# Die pad on a laminate with metal lines in one direction

## Problem

A circular die pad of radius $a$ = 2 mm sits on a thick laminate whose metal lines all run in one direction. The laminate is treated as a homogeneous half-space $z\ge 0$ with three principal conductivities. The $y$ axis lies along the lines, the $x$ axis lies in the surface across the lines, and the $z$ axis points into the laminate. The origin is the centre of the pad.

| Quantity | Value | Status |
|---|---|---|
| conductivity across the lines, $k_x$ | 2 W/(m K) | assumed |
| conductivity along the lines, $k_y$ | 30 W/(m K) | assumed |
| conductivity normal to the surface, $k_z$ | 0.8 W/(m K) | assumed |
| power entering the laminate through the pad, $P$ | 0.5 W | given |
| temperature far from the pad, $T_\infty$ | 300 K | given |

The state is steady, the pad is isothermal, and the surface outside the pad is adiabatic. The resistance is $R=(T_\text{pad}-T_\infty)/P$. The complete elliptic integral is written with the modulus $e$:

$$K(e)=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{1-e^2\sin^2\varphi}} .$$

**(a)** Derive $R$ for $k_x\le k_y$ and any positive $k_z$.

**(b)** Calculate $R$ and the pad temperature.

**(c)** Two probes lie on the surface at a distance $b$ = 4 mm from the pad centre, one on the $x$ axis and one on the $y$ axis. Calculate the temperature rise at each.

**(d)** A designer replaces $k_x$ and $k_y$ by their geometric mean and uses the formula for equal surface conductivities. Find the sign and the size of the error in $R$.

**(e)** The pad may rise by at most 15 K above $T_\infty$ at the same power. Find the smallest radius.

## Solution

### (a) Resistance of the pad

**Step 1: point source on the surface.** Let $\theta=T-T_\infty$. In the half-space

$$k_x\frac{\partial^2\theta}{\partial x^2}+k_y\frac{\partial^2\theta}{\partial y^2}+k_z\frac{\partial^2\theta}{\partial z^2}=0 .$$

For unit power released at the origin, take

$$G=\frac{1}{2\pi\sqrt{k_xk_yk_z}\;s},\qquad s=\sqrt{\frac{x^2}{k_x}+\frac{y^2}{k_y}+\frac{z^2}{k_z}} .$$

Its heat flux is $\mathbf r/(2\pi\sqrt{k_xk_yk_z}\,s^3)$. The divergence of this vector is proportional to $3/s^3-3s^2/s^5=0$, so the conduction equation holds. The normal component is proportional to $z$, so the surface is adiabatic away from the source.

The power that crosses a plane at depth $z$ follows with $X=x/\sqrt{k_x}$, $Y=y/\sqrt{k_y}$ and $\eta^2=X^2+Y^2$:

$$\frac{z\sqrt{k_xk_y}}{2\pi\sqrt{k_xk_yk_z}}\int_0^\infty\frac{2\pi\eta\,d\eta}{(\eta^2+z^2/k_z)^{3/2}}=\frac{z}{\sqrt{k_z}}\,\frac{\sqrt{k_z}}{z}=1 .$$

The prefactor of $G$ is therefore correct.

**Step 2: trial flux under the pad.** Let the flux into the laminate at distance $r$ from the pad centre be

$$q(r)=\frac{P}{2\pi a\sqrt{a^2-r^2}},\qquad r<a .$$

Its integral over the disc is $(P/a)\int_0^a r\,dr/\sqrt{a^2-r^2}=P$, as required. It remains to show that this flux makes the pad isothermal.

**Step 3: superposition along chords.** Choose a surface point $\mathbf r_0$ inside the disc. Use polar coordinates $(\rho,\varphi)$ about $\mathbf r_0$, with $\varphi$ measured from the $x$ axis. On the surface,

$$G=\frac{1}{2\pi\rho\sqrt{k_z}\,\sqrt{k_y\cos^2\varphi+k_x\sin^2\varphi}} .$$

The factor $1/\rho$ cancels the $\rho$ of the area element $\rho\,d\rho\,d\varphi$. Since $G$ has the same value in opposite directions, the two rays at $\varphi$ and $\varphi+\pi$ combine into one full chord.

Let the chord pass the disc centre at distance $d$. Its half-length is $h=\sqrt{a^2-d^2}$. With $t$ measured from its midpoint, $a^2-r^2=h^2-t^2$, and

$$\int_{-h}^{h}\frac{dt}{\sqrt{h^2-t^2}}=\pi .$$

Every chord contributes the same value, whatever its length. Hence

$$\theta(\mathbf r_0)=\frac{P}{4\pi a\sqrt{k_z}}\int_0^{\pi}\frac{d\varphi}{\sqrt{k_y\cos^2\varphi+k_x\sin^2\varphi}} .$$

The right side does not contain $\mathbf r_0$, so the pad is isothermal.

**Step 4: uniqueness.** Consider fields that decay as the inverse distance far away, with gradients that decay as its square. At the pad edge they stay bounded, and their flux grows no faster than the inverse square root of the distance to the edge. Let $w$ be the difference of two such solutions with the same pad temperature. Then $w=0$ on the pad and its normal flux is zero on the rest of the surface. Multiplying the conduction equation by $w$ and integrating by parts gives

$$\int\left[k_x\left(\frac{\partial w}{\partial x}\right)^2+k_y\left(\frac{\partial w}{\partial y}\right)^2+k_z\left(\frac{\partial w}{\partial z}\right)^2\right]dV=0 ,$$

so $w$ is constant. It vanishes on the pad, hence everywhere.

**Step 5: elliptic integral.** Write

$$k_y\cos^2\varphi+k_x\sin^2\varphi=k_y\left[1-\left(1-\frac{k_x}{k_y}\right)\sin^2\varphi\right].$$

The integral from $0$ to $\pi$ is twice that from $0$ to $\pi/2$. Therefore

$$\boxed{R=\frac{K(e)}{2\pi a\sqrt{k_yk_z}},\qquad e=\sqrt{1-\frac{k_x}{k_y}}}$$

For $k_x=k_y=k$, $K(0)=\pi/2$ gives $R=1/(4a\sqrt{k\,k_z})$.

### (b) Resistance and pad temperature

Here $k_x/k_y$ = 0.06667 and $e$ = 0.9661. Gauss's theorem for positive arguments gives

$$K(e)=\frac{\pi}{2M(1,\sqrt{1-e^2})},$$

where $M$ is the arithmetic-geometric mean. It is the common limit of

$$m_{n+1}=\frac{m_n+g_n}{2},\qquad g_{n+1}=\sqrt{m_ng_n},$$

with $m_0=1$ and $g_0=\sqrt{k_x/k_y}$.

| $n$ | $m_n$ | $g_n$ |
|---|---|---|
| 0 | 1 | 0.25820 |
| 1 | 0.62910 | 0.50813 |
| 2 | 0.56862 | 0.56539 |
| 3 | 0.56700 | 0.56700 |

The limit lies between $g_3$ and $m_3$. Taking $M=m_3$ gives $K(e)$ = 2.770.

The conductivity in the denominator is $\sqrt{k_yk_z}$ = 4.899 W/(m K). With $a$ in metres,

$R$ = 2.770 / [2π × 0.00200 m × 4.899 W/(m K)] = **45.0 K/W**.

The temperature rise is

$\theta_\text{pad}=PR$ = 0.5 W × 45.0 K/W = 22.5 K,

and the pad temperature is $T_\text{pad}$ = **322.5 K**.

### (c) Rise at the two probes

The chord argument also serves outside the pad. A line through the probe contributes $\pi$ if it crosses the disc and zero if it misses it. Let $\psi$ be the angle between the line and the direction to the pad centre. The line crosses the disc if $b|\sin\psi|<a$, that is, if $|\psi|<\beta$ with

$$\beta=\arcsin\frac{a}{b} .$$

For the probe on the $x$ axis, $\varphi=\psi$. For the probe on the $y$ axis, $\varphi=\pi/2+\psi$. The integrands are even in $\psi$, so

$$\theta_x=\frac{P\,F_x}{2\pi a\sqrt{k_yk_z}},\qquad F_x=\int_0^\beta\frac{d\psi}{\sqrt{\cos^2\psi+(k_x/k_y)\sin^2\psi}},$$

$$\theta_y=\frac{P\,F_y}{2\pi a\sqrt{k_xk_z}},\qquad F_y=\int_0^\beta\frac{d\psi}{\sqrt{\cos^2\psi+(k_y/k_x)\sin^2\psi}} .$$

With $\beta$ = 0.5236 rad, numerical integration gives $F_x$ = 0.5474 and $F_y$ = 0.3838. Both are pure numbers. The prefactors have the unit W/[m · W/(m K)] = K, and

- across the lines, $\theta_x$ = **4.45 K**;
- along the lines, $\theta_y$ = **12.1 K**.

At equal distance from the pad, the probe along the lines is the warmer one.

### (d) Error of the geometric mean

The arithmetic-geometric mean scales with its arguments: $M(cu,cv)=c\,M(u,v)$ for $c>0$. The result of part (a) therefore becomes

$$R=\frac{1}{4a\sqrt{k_z}\;M(\sqrt{k_x},\sqrt{k_y})} .$$

The designer's formula is

$$R_\text{g}=\frac{1}{4a\sqrt{k_z}\,(k_xk_y)^{1/4}} ,$$

which puts the geometric mean of $\sqrt{k_x}$ and $\sqrt{k_y}$ in the place of $M$. For unequal arguments, $M$ lies strictly between their geometric and arithmetic means. Thus

$$\frac{1}{2a\sqrt{k_z}\,(\sqrt{k_x}+\sqrt{k_y})}<R<R_\text{g} .$$

The designer's value is too large. The numbers are:

| Quantity | Value in K/W |
|---|---|
| lower bound, from the arithmetic mean | 40.6 |
| $R$ | 45.0 |
| $R_\text{g}$, from the geometric mean | 50.2 |

The relative error is $R_\text{g}/R-1$ = **11.6 %**.

The designer's curve rises ever further above $R$ as $k_x$ falls, while all three curves meet at $k_x=k_y$. They show $R_\text{g}$, $R$ and the lower bound against $k_x$, with $a$ = 2 mm, $k_y$ = 30 W/(m K) and $k_z$ = 0.8 W/(m K) held fixed.

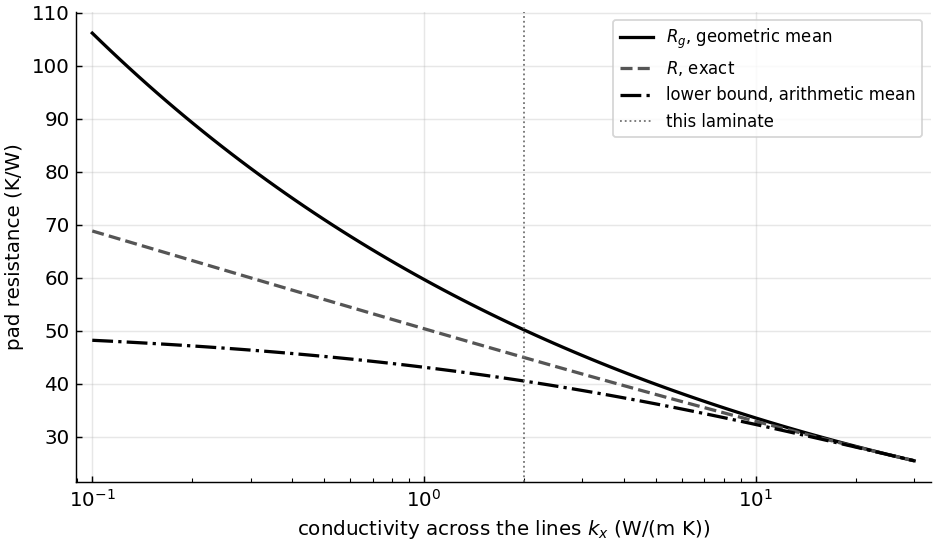

### (e) Smallest radius

The modulus $e$ does not depend on $a$, so $R$ is inversely proportional to $a$. Setting $PR=\Delta T_\text{max}$ gives

$$a_\text{min}=\frac{P\,K(e)}{2\pi\sqrt{k_yk_z}\;\Delta T_\text{max}} .$$

The unit is W/[W/(m K) · K] = m. With $\Delta T_\text{max}$ = 15 K,

$a_\text{min}$ = **3.00 mm**.

The resistance at this radius is $\Delta T_\text{max}/P$ = 30 K/W. All numerical results belong to the model laminate with the assumed conductivities.